# Free-molecular slide damping between plates with unequal accommodation

## Premises and conventions

Two parallel plates face each other across a gap $d$ along $z$. Plate 1, at $z=0$, is at rest. Plate 2, at $z=d$, moves along its own plane with velocity $U$ in the $x$ direction. The damping coefficient $c$ of a facing area $A$ is defined by the gas force $F_x=-cU$ on plate 2. The derivation rests on these premises:

1. Molecules of mass $m$ cross the gap without colliding with one another.
2. Both plates have temperature $T$. The gas in the gap has the number density $n$ of the surrounding gas, whose pressure is $p=nk_BT$.
3. The gas state is uniform along the plates, so edges play no part.
4. The state is steady. For an oscillating plate this means that $U$ hardly changes while a molecule retains the velocity it received from the plate.
5. Each plate $i$ reflects by Maxwell's rule with tangential accommodation coefficient $a_i$, where $0<a_i\le 1$. A fraction $a_i$ of the arriving molecules is re-emitted diffusely, with a Maxwell distribution at $T$ centred on the plate's velocity. The fraction $1-a_i$ is reflected specularly: $v_z$ changes sign, while $v_x$ and $v_y$ are kept.

Let $s=\sqrt{k_BT/m}$, and let the Maxwell distribution centred on the tangential velocity $u$ be

$$M_u(\mathbf v)=\frac{1}{(2\pi s^2)^{3/2}}\exp\left[-\frac{(v_x-u)^2+v_y^2+v_z^2}{2s^2}\right].$$

## Distribution functions in the gap

Let $f_+$ be the phase-space density of molecules with $v_z>0$ and $f_-$ that of molecules with $v_z<0$. In a steady, laterally uniform gas without collisions or body forces, the kinetic equation reduces to $v_z\,\partial f_\pm/\partial z=0$. Both functions are therefore independent of $z$, and the plates connect them. For $v_z>0$,

$$f_+(v_x,v_y,v_z)=(1-a_1)f_-(v_x,v_y,-v_z)+a_1n_1M_0(\mathbf v),$$

$$f_-(v_x,v_y,-v_z)=(1-a_2)f_+(v_x,v_y,v_z)+a_2n_2M_U(\mathbf v).$$

The constants $n_1$ and $n_2$ follow from the condition that no molecules accumulate on a plate.

## The molecular flux

Let $\Gamma$ be the number of molecules that cross unit area per unit time in one direction. Since the plates neither absorb nor release a net number of molecules, $\Gamma$ is the same upward and downward. The one-way flux belonging to $M_u$ is

$$\int_{v_z>0}v_zM_u\,d^3v=\frac{1}{\sqrt{2\pi}\,s}\int_0^\infty v_z e^{-v_z^2/2s^2}\,dv_z=\frac{s}{\sqrt{2\pi}},$$

whatever the value of $u$. Multiplying the condition at plate 1 by $v_z$ and integrating gives

$$\Gamma=(1-a_1)\Gamma+a_1n_1\frac{s}{\sqrt{2\pi}},$$

hence $n_1=\sqrt{2\pi}\,\Gamma/s$. Plate 2 gives the same value for $n_2$.

To identify this constant with the gas density, let $\nu_\pm$ be the integral of $f_\pm$ over its half of velocity space. Half of each Maxwell distribution lies on either side of $v_z=0$, so the plate conditions become

$$\nu_+-\tfrac12n_1=(1-a_1)\left(\nu_--\tfrac12n_1\right),$$

$$\nu_--\tfrac12n_1=(1-a_2)\left(\nu_+-\tfrac12n_1\right).$$

Inserting one into the other multiplies each deviation by

$$q=(1-a_1)(1-a_2)<1,$$

so both deviations vanish. Thus $\nu_+=\nu_-=n_1/2$, and the total density is $n=n_1$. With $p=nk_BT$,

$$\Gamma=n\sqrt{\frac{k_BT}{2\pi m}}=\frac{p}{\sqrt{2\pi mk_BT}}.$$

## Tangential momentum balance

Define the flux-averaged tangential velocities

$$u_\pm=\frac1\Gamma\int |v_z|\,v_x f_\pm\,d^3v.$$

The flux average of $v_x$ is $0$ for molecules emitted diffusely by plate 1 and $U$ for those emitted diffusely by plate 2. Multiplying the plate conditions by $|v_z|v_x$, integrating and dividing by $\Gamma$ gives

$$u_+=(1-a_1)u_-,\qquad u_-=(1-a_2)u_++a_2U.$$

Substitution of the first equation into the second yields $u_-(1-q)=a_2U$. Since $1-q=a_1+a_2-a_1a_2$,

$$u_-=\frac{a_2U}{a_1+a_2-a_1a_2},\qquad u_+=\frac{(1-a_1)a_2U}{a_1+a_2-a_1a_2}.$$

Molecules reach plate 2 with mean tangential momentum $mu_+$ and leave it with $mu_-$. The force on plate 2 is therefore

$$\frac{F_x}{A}=m\Gamma(u_+-u_-)=-m\Gamma\frac{a_1a_2}{a_1+a_2-a_1a_2}\,U.$$

Plate 1 receives the opposite force. Dividing numerator and denominator by $a_1a_2$, and using $m\Gamma=p\sqrt{m/(2\pi k_BT)}$, gives the result:

$$\boxed{\frac cA=\frac{p\sqrt{m/(2\pi k_BT)}}{\dfrac1{a_1}+\dfrac1{a_2}-1}}$$

The gap $d$ has dropped out: neither $\Gamma$ nor the plate conditions contain it. For two fully diffuse plates the denominator equals 1. For equal coefficients $a$ the factor multiplying $m\Gamma$ is $a/(2-a)$. If either coefficient tends to zero, so does $c$.

A fully diffuse plate 2, with $a_2=1$, is compared with plates of $a_2=1/2$ and $a_2=1/5$ in the plot of the factor $c/(Am\Gamma)$ against $a_1$. For the diffuse plate the factor rises in proportion to $a_1$, whereas for the other two the curves flatten and end at $a_2$ when $a_1=1$. The smaller coefficient thus sets an upper limit to the factor, however well the other plate accommodates.

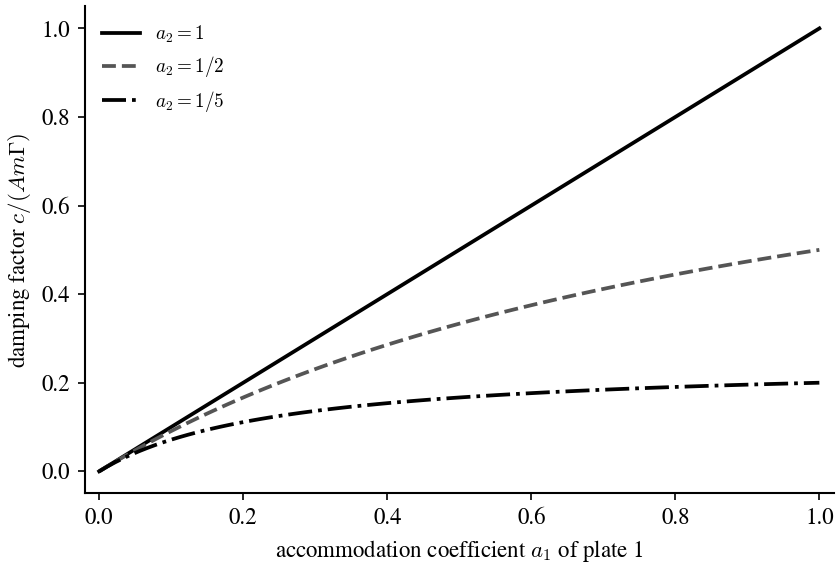

At fixed temperature $c$ is proportional to $p$. At fixed pressure it varies as $T^{-1/2}$. In a sealed package with fixed $n$, inserting $p=nk_BT$ gives $m\Gamma=n\sqrt{mk_BT/2\pi}$, so $c$ rises as $T^{1/2}$ if the accommodation coefficients are constant.

## The same result from counting reflections

Plate 2 emits $a_2\Gamma$ molecules diffusely per unit area and time, each with mean tangential momentum $mU$. Such a molecule keeps its tangential velocity until its next diffuse reflection. The probability that this reflection takes place at plate 1 is the sum over the number $j$ of preceding specular round trips,

$$a_1\sum_{j=0}^\infty q^j=\frac{a_1}{1-q}.$$

Molecules last emitted diffusely by plate 1 carry no mean tangential momentum. The momentum passed to plate 1 per unit area and time is thus $m\Gamma Ua_1a_2/(1-q)$, in agreement with the momentum balance.

The same counting gives the mean number $N$ of gap crossings between diffuse emission at plate 2 and the next diffuse reflection. The first crossing is certain, the second requires a specular reflection at plate 1, and each further pair carries another factor $q$:

$$N=\left[1+(1-a_1)\right]\sum_{j=0}^\infty q^j=\frac{2-a_1}{a_1+a_2-a_1a_2}.$$

## Memory time and lateral reach

Diffusely emitted molecules have normal speeds distributed as $(v/s^2)e^{-v^2/2s^2}$, because the flux weights the Maxwell distribution by $v$. The mean inverse normal speed is

$$\left\langle\frac1v\right\rangle=\int_0^\infty\frac{1}{s^2}e^{-v^2/2s^2}\,dv=\frac1s\sqrt{\frac\pi2}.$$

Specular reflections preserve the normal speed, and the number of crossings is independent of it. The mean time for which a molecule retains the velocity received from plate 2 is therefore

$$t_m=Nd\sqrt{\frac{\pi m}{2k_BT}}.$$

For $U=U_0\cos\omega t$ the acceleration is at most $\omega U_0$. During the retention time the plate velocity thus changes, on average, by at most $\omega t_mU_0$. Premise 4 requires $\omega t_m\ll1$.

For the edges, take a square plate 2 of side $L$ above a larger plate 1, and use the frame of plate 2. The tangential components of a diffusely emitted molecule are independent of its normal speed, and $\langle|v_x|\rangle=\langle|v_y|\rangle=s\sqrt{2/\pi}$. The mean displacement along each side before the next diffuse reflection is

$$\langle|\Delta x|\rangle=\langle|\Delta y|\rangle=Nd\,s\sqrt{\frac2\pi}\,\frac1s\sqrt{\frac\pi2}=Nd.$$

For a given displacement, the fraction of starting points carried outside the square is at most $(|\Delta x|+|\Delta y|)/L$. The mean fraction $\eta$ of molecules that escape through the edges before their next diffuse reflection therefore obeys

$$\eta\le\frac{2Nd}{L}.$$

Premise 3 requires $2Nd/L\ll1$.

## Illustration: a gyroscope plate in nitrogen

A model of a vacuum-packaged silicon gyroscope has a square proof mass sliding above a fixed substrate in nitrogen at 1 Pa and 300 K. The molecular mass is 28.014 amu. The assumed dimensions are a side of 1 mm and a gap of 2 µm, and the assumed drive frequency is 10 kHz. The assumed accommodation coefficients are $a_1=$ 0.8 for the substrate and $a_2=$ 0.9 for the proof mass.

Premises 1, 3 and 4 are checked first. For hard spheres of diameter $\delta$ in equilibrium, the mean free path is $\lambda=k_BT/(\sqrt2\,\pi\delta^2p)$. An assumed diameter of 0.4 nm gives $\lambda=$ 5.83 mm, which is 2910 times the gap. The mean number of crossings is $N=$ 1.22, so that $\omega t_m=$ 6.46 × 10⁻⁴. The bound on the escaping fraction is 0.49 %.

The factor for fully diffuse plates is $m\Gamma=$ 0.00134 kg m⁻² s⁻¹. The accommodation denominator is 1.36, and hence

$c/A=$ 9.82 × 10⁻⁴ kg m⁻² s⁻¹.

For the facing area $A=L^2$ this gives $c=$ 9.82 × 10⁻¹⁰ N s/m.

With an assumed proof-mass areal density $\sigma=$ 0.1 kg/m², the quality factor set by this one gap is

$$Q=\frac{\omega\sigma}{c/A},$$

which equals 6.40 × 10⁶. This value belongs to the model with its assumed parameters and counts no other loss.